\section*{Regrowth delay set by the retarding dose}

\subsection*{1. Premises and conventions}

Depth $z$ is measured from the silicon surface, $z=0$, into the wafer. At time $t=0$ the silicon is amorphous for $0<z<d$ and crystalline for $z>d$. The boundary between the two, the front, sits at depth $s(t)$, with $s(0)=d$. Regrowth ends at the time $t_f$ at which $s(t_f)=0$. The speed $v$ is counted positive towards the surface.

\begin{itemize}
\item \textbf{P1, planar front.} One depth $s(t)$ describes the front, and crystal grows from the front alone. No crystal nucleates inside the amorphous layer.
\item \textbf{P2, local rate law.} The speed depends on the impurity concentration $C$ at the front through
\begin{equation}
v(C)=\frac{v_0}{1+C/C_0},\qquad v_0>0,\quad C_0>0. \label{law}
\end{equation}
Here $v_0$ is the speed in impurity-free silicon, and $C_0$ is the concentration that halves it.
\item \textbf{P3, constant temperature.} $v_0$ and $C_0$ keep their values during the anneal.
\item \textbf{P4, immobile impurity.} The profile $C(z)$ does not change in time. It neither diffuses nor is pushed along by the front.
\item \textbf{P5, regular profile.} $C(z)\ge 0$ is bounded and piecewise continuous on $0\le z\le d$.
\end{itemize}

The areal dose in the amorphous layer is
\begin{equation}
Q=\int_0^d C(z)\,dz , \label{dose}
\end{equation}
a number of atoms per unit area. Impurity atoms at $z>d$ lie in silicon that is crystalline from the start. The front does not cross them, and they are not part of $Q$.

The \emph{delay} $\Delta t$ is the regrowth time of the layer minus that of an impurity-free layer of the same thickness $d$ at the same temperature. The claim to be derived is
\begin{equation}
\Delta t=\frac{Q}{v_0C_0}. \label{claim}
\end{equation}

\subsection*{2. Arrival time of the front}

By the sign convention and P2,
\begin{equation}
\frac{ds}{dt}=-v\bigl(C(s)\bigr)=-\frac{v_0}{1+C(s)/C_0}. \label{motion}
\end{equation}

\textbf{Step 1: the front reaches the surface.} Let $C_{\max}$ be an upper bound of $C$, which exists by P5. Then
\begin{equation}
v\ge \frac{v_0}{1+C_{\max}/C_0}>0 .
\end{equation}
The front never stops, and it covers the finite distance $d$ in a finite time.

\textbf{Step 2: exchange the variables.} Since $s(t)$ decreases strictly, each depth $z$ in the layer is passed once, at a time $\tau(z)$ with $\tau(d)=0$. Where $C$ is continuous, the derivative of the inverse function is the reciprocal of \eqref{motion}:
\begin{equation}
\frac{d\tau}{dz}=-\frac{1}{v(C(z))}=-\frac{1}{v_0}\left(1+\frac{C(z)}{C_0}\right). \label{slope}
\end{equation}
The unknown $s(t)$ has left the right-hand side, which is now a known function of depth.

\textbf{Step 3: integrate from $d$ to $z$.} At a jump of $C$ the arrival time stays continuous, because the front does not jump. The pieces therefore add:
\begin{equation}
\tau(z)=\int_z^d\frac{1}{v_0}\left(1+\frac{C(z')}{C_0}\right)dz'
=\frac{d-z}{v_0}+\frac{q(z)}{v_0C_0}, \label{tau}
\end{equation}
with the dose already crossed,
\begin{equation}
q(z)=\int_z^d C(z')\,dz',\qquad q(d)=0,\quad q(0)=Q. \label{crossed}
\end{equation}

\subsection*{3. The delay}

Set $z=0$ in \eqref{tau}:
\begin{equation}
t_f=\tau(0)=\frac{d}{v_0}+\frac{Q}{v_0C_0}. \label{tf}
\end{equation}
For $C=0$ the same formula gives $d/v_0$. Subtraction yields \eqref{claim}. The profile enters through its integral alone, so two profiles with equal $Q$ have equal delays, whatever their shapes.

\textbf{Units.} $Q/C_0$ is a length, and division by $v_0$ makes it a time.

\textbf{Slab picture.} A slab of thickness $h$ and concentration $C$ takes the time $h/v_0+hC/(v_0C_0)$. The second term contains $hC$, the number of atoms per area in the slab. Each atom per unit area thus adds $1/(v_0C_0)$, at whatever depth it sits and however crowded its neighbourhood is.

\textbf{Equivalent thickness.} Equation \eqref{tf} can be written
\begin{equation}
t_f=\frac{d+\ell}{v_0},\qquad \ell=\frac{Q}{C_0}. \label{ell}
\end{equation}
The impurity costs as much time as an extra thickness $\ell$ of impurity-free amorphous silicon.

\textbf{Several impurities.} Let P2 be replaced by $1/v=(1+\sum_i C_i/C_{0,i})/v_0$, with every species immobile. The integral of a sum is the sum of integrals, so
\begin{equation}
\Delta t=\frac{1}{v_0}\sum_i\frac{Q_i}{C_{0,i}} .
\end{equation}

\subsection*{4. What the shape does control}

The delay acquired by the time the front reaches $z$ is, from \eqref{tau},
\begin{equation}
D(z)=\tau(z)-\frac{d-z}{v_0}=\frac{q(z)}{v_0C_0},\qquad 0\le D(z)\le\Delta t. \label{acq}
\end{equation}
It depends on how much of the dose lies deeper than $z$. The shape decides \emph{when} the delay is acquired, and the dose decides how large it becomes.

\textbf{Depth average of $D$.} Exchange the order of integration over the triangle $0<z<z'<d$:
\begin{equation}
\int_0^d q(z)\,dz=\int_0^d C(z')\left(\int_0^{z'}dz\right)dz'=\int_0^d z'C(z')\,dz'=Q\bar z,
\end{equation}
where $\bar z$ is the mean depth of the dose, for $Q>0$. Hence
\begin{equation}
\frac1d\int_0^d D(z)\,dz=\Delta t\,\frac{\bar z}{d}. \label{centroid}
\end{equation}
A dose near the surface has a small $\bar z/d$ and delays the front late.

\textbf{Area under the thickness curve.} The region below the curve $s(t)$ can be cut into strips along $t$ or along $z$. Both cuts give the same area:
\begin{equation}
\int_0^{t_f}s(t)\,dt=\int_0^d\tau(z)\,dz=\frac{d^2}{2v_0}+\frac{Q\bar z}{v_0C_0}. \label{area}
\end{equation}
A record of amorphous thickness against time therefore yields $Q/C_0$ from its end point and $\bar z$ from its area, once $v_0$ and $d$ are known.

\textbf{Thickness left at the impurity-free finishing time.} Let $z_r$ be the front depth at $t=d/v_0$. Setting $\tau(z_r)=d/v_0$ in \eqref{tau} gives
\begin{equation}
z_r=\frac{q(z_r)}{C_0}. \label{left}
\end{equation}
The left side rises with $z_r$ and the right side does not. For $Q>0$ the left side is smaller at $z_r=0$ and larger at $z_r=d$, and both sides are continuous. There is one root. It depends on the shape, whereas the time still needed from there on is $\Delta t$ for every shape.

\subsection*{5. Which average of the speed gives the time}

The mean speed over the whole regrowth is, from \eqref{tf},
\begin{equation}
\frac{d}{t_f}=\frac{v_0}{1+\bar C/C_0},\qquad \bar C=\frac Qd. \label{mean}
\end{equation}
It equals the speed at the mean concentration. It is also the harmonic depth average of $v$, since $t_f=\int_0^d dz/v$.

The arithmetic depth average $\langle v\rangle=d^{-1}\int_0^d v\,dz$ is a different quantity. By the Cauchy--Schwarz inequality,
\begin{equation}
d^2=\left(\int_0^d\sqrt v\,\frac{1}{\sqrt v}\,dz\right)^2\le\int_0^d v\,dz\int_0^d\frac{dz}{v}=d\,\langle v\rangle\,t_f ,
\end{equation}
so that
\begin{equation}
\frac{d}{\langle v\rangle}\le t_f. \label{cs}
\end{equation}
Equality requires $v$ to be constant over the layer, apart from isolated points. For every other profile, $d/\langle v\rangle$ underestimates the regrowth time.

\subsection*{6. Which rate laws have the property}

Replace P2 by a general local law $1/v=g(C)$, with $g$ positive and continuous on $0\le C\le C_m$. Then
\begin{equation}
\Delta t=\int_0^d\bigl[g(C(z))-g(0)\bigr]dz. \label{general}
\end{equation}

\textbf{Claim.} For fixed $d$, the delay is the same for all profiles of equal dose with $0\le C\le C_m$ if and only if $g$ is a straight line, $g(C)=g(0)+\beta C$.

\textbf{If.} Insertion in \eqref{general} gives $\Delta t=\beta Q$.

\textbf{Only if.} Take concentrations $a$ and $b$ in the allowed interval. Profile A has $C=a$ in one half of the layer and $C=b$ in the other. Profile B has $C=(a+b)/2$ throughout. Both have $Q=d(a+b)/2$. Equal delays require
\begin{equation}
g\!\left(\frac{a+b}{2}\right)=\frac{g(a)+g(b)}{2}. \label{mid}
\end{equation}
Subtract from $g$ the straight line that agrees with it at $0$ and $C_m$. The difference $h$ is continuous, vanishes at both ends and also obeys \eqref{mid}. Suppose its maximum $M$ is positive, and let $c$ be the smallest concentration with $h(c)=M$. Then $c$ is an interior point, and for small $\delta>0$
\begin{equation}
M=h(c)=\tfrac12\bigl[h(c-\delta)+h(c+\delta)\bigr].
\end{equation}
Neither term in the bracket exceeds $M$, so both equal $M$. This contradicts the choice of $c$. Hence $h\le0$. The same argument for $-h$ gives $h\ge0$. So $h=0$, and $g$ is a straight line.

With $g(0)=1/v_0$ and a retarding impurity, $\beta>0$, the definition $C_0=1/(v_0\beta)$ turns the straight line into \eqref{law}. Within local retarding laws, \eqref{law} is thus the form for which dose alone sets the delay.

\textbf{Counterexample.} Let the speed itself fall linearly, $v=v_0(1-C/C_1)$ for $0\le C<C_1$. Compare two profiles of dose $C_1d/4$:
\begin{itemize}
\item $C=C_1/2$ in half the layer and zero in the other half. The speed in the loaded half is $v_0/2$, and the delay is $\frac d2\cdot\frac{2-1}{v_0}=\frac{d}{2v_0}$.
\item $C=C_1/4$ throughout. The speed is $3v_0/4$, and the delay is $\frac{d}{v_0}\left(\frac43-1\right)=\frac{d}{3v_0}$.
\end{itemize}
Equal doses give unequal delays.

\subsection*{7. Role of constant temperature}

Relax P3: let $v_0(t)>0$ vary during the anneal while $C_0$ stays constant. Multiplying \eqref{motion} by $1+C(s)/C_0$ and integrating over the regrowth gives
\begin{equation}
\int_0^{t_f}v_0(t)\,dt=\int_0^d\left(1+\frac{C(z)}{C_0}\right)dz=d+\frac{Q}{C_0}. \label{ramp}
\end{equation}
The finishing time still depends on the profile through $Q$ alone. The equivalent thickness $\ell$ of \eqref{ell} survives, while the delay in seconds now depends on the schedule $v_0(t)$.

If $C_0$ changes as well, shape independence is lost. Let $v_0$ be constant, and let $C_0$ switch from $A$ to $B\ne A$ at a time $t_1<d/v_0$. A dose placed deep enough to be crossed entirely before $t_1$ causes the delay $Q/(v_0A)$. The same dose placed so shallow that the front meets it after $t_1$ causes $Q/(v_0B)$. For small enough $Q$ both placements fit in the layer.

\subsection*{8. Role of immobility}

Relax P4: let the concentration be $C(z,t)$, bounded, with P2 and P3 in force. The front meets the value $C(z,\tau(z))$ at depth $z$. Steps 1 to 3 then give
\begin{equation}
\Delta t=\frac{Q_{\rm met}}{v_0C_0},\qquad Q_{\rm met}=\int_0^d C\bigl(z,\tau(z)\bigr)\,dz. \label{met}
\end{equation}
The delay is set by the dose \emph{met}. Under P4 this equals $Q$.

\textbf{Example.} A box of concentration $C_b$ and width $w$ drifts towards the surface at speed $u$, ahead of the front. Inside it the front moves at $v_b=v_0/(1+C_b/C_0)$, with $u<v_b$. The front gains on the far edge at the rate $v_b-u$, so it leaves the box after $w/(v_b-u)$, provided that the box has not reached the surface by then. In that time it travels $v_bw/(v_b-u)$ through concentration $C_b$. With $Q=C_bw$,
\begin{equation}
Q_{\rm met}=\frac{v_b}{v_b-u}\,Q. \label{drift}
\end{equation}
For $u>0$ this exceeds $Q$. It also depends on $C_b$ through $v_b$, so a narrow box and a wide box of equal dose delay the front differently.

\subsection*{9. Exponential recoil profile}

Recoil oxygen enters silicon from the oxide side. As a model profile take
\begin{equation}
C(z)=C_s\,e^{-z/\lambda},\qquad r=\frac{C_s}{C_0}. \label{expo}
\end{equation}
The integrals \eqref{dose} and \eqref{crossed} are
\begin{equation}
Q=C_s\lambda\left(1-e^{-d/\lambda}\right),\qquad q(z)=C_s\lambda\left(e^{-z/\lambda}-e^{-d/\lambda}\right).
\end{equation}
Equation \eqref{tau} becomes
\begin{equation}
\tau(z)=\frac{d-z}{v_0}+\frac{r\lambda}{v_0}\left(e^{-z/\lambda}-e^{-d/\lambda}\right). \label{tauexp}
\end{equation}
For the arithmetic average speed, put $x=z/\lambda$ and use $1/(1+re^{-x})=e^x/(e^x+r)$, the derivative of $\ln(e^x+r)$:
\begin{equation}
\langle v\rangle=\frac{v_0\lambda}{d}\,\ln\frac{e^{d/\lambda}+r}{1+r}. \label{vav}
\end{equation}

\subsection*{10. Numerical illustration: recoil oxygen at 575 $^\circ$C}

Consider a model silicon layer implanted through a screen oxide and annealed at 575 $^\circ$C, with P1 to P5 in force. The amorphous thickness is $d=$ 100 nm. The assumed parameters are:
\begin{itemize}
\item impurity-free speed $v_0=$ 0.4 nm/s,
\item halving concentration $C_0=$ 3 × 10¹⁹ cm$^{-3}$,
\item oxygen concentration at the surface $C_s=$ 4 × 10²⁰ cm$^{-3}$,
\item decay length $\lambda=$ 5 nm.
\end{itemize}

\textbf{Dose and delay.} The dose is $Q=$ 2.00 × 10¹⁴ cm$^{-2}$, and the equivalent thickness is $\ell=Q/C_0=$ 66.7 nm. The impurity-free layer needs $d/v_0=$ 250.0 s. The delay is
\begin{equation}
\Delta t=\frac{Q}{v_0C_0},
\end{equation}
which gives 166.7 s, and the regrowth time is $t_f=$ 416.7 s.

\textbf{Course of the regrowth.} At the surface the front has slowed to $v_0/(1+r)=$ 0.0279 nm/s. When the impurity-free layer would be finished, \eqref{left} leaves $z_r=$ 9.66 nm of amorphous silicon. This remainder takes the whole delay $\Delta t$.

\textbf{Same dose, other shapes.} Compare the exponential with a uniform profile over the whole layer and with a box from the surface to 20 nm. All three carry the dose $Q$. The table lists the largest concentration, the arrival time at $z=$ 10 nm and the finishing time.

\begin{center}
\begin{tabular}{lccc}
\hline
Profile & largest $C$ (cm$^{-3}$) & $\tau$ (s) & $t_f$ (s)\\
\hline
exponential & 4 × 10²⁰ & 247.6 & 416.7\\
surface box & 1.00 × 10²⁰ & 308.3 & 416.7\\
uniform & 2.00 × 10¹⁹ & 375.0 & 416.7\\
\hline
\end{tabular}
\end{center}

The arrival times differ and the finishing times agree. For the exponential profile, the arithmetic average speed \eqref{vav} would predict $d/\langle v\rangle=$ 288.4 s, which falls short of $t_f$ as \eqref{cs} requires. These times belong to the model with its assumed parameters. Within it, the oxygen dose in the amorphous layer fixes the delay of 166.7 s, and the shape of the profile fixes when that delay is acquired.

The exponential, surface-box and uniform profiles of equal dose $Q$ are compared with the impurity-free layer through the arrival time $\tau(z)$ in the part of the layer nearest the surface, with $d=$ 100 nm, $v_0=$ 0.4 nm/s, $C_0=$ 3 × 10¹⁹ cm$^{-3}$, $\lambda=$ 5 nm and a box width of 20 nm. The front moves from right to left: the uniform profile already holds it back deep in the layer, the box does so only from its edge onwards, and the exponential profile delays it mostly close to the surface. At $z=0$ the three curves meet, 166.7 s above the impurity-free line.

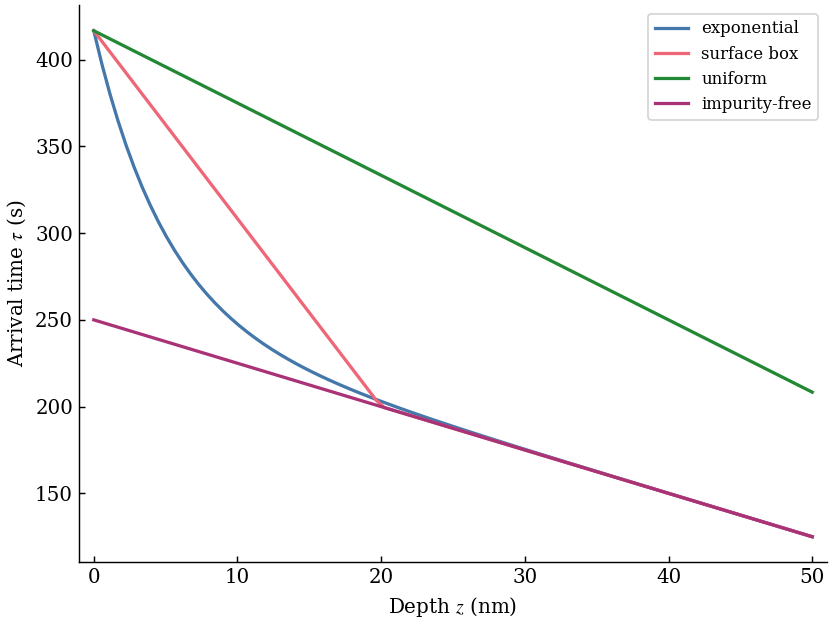

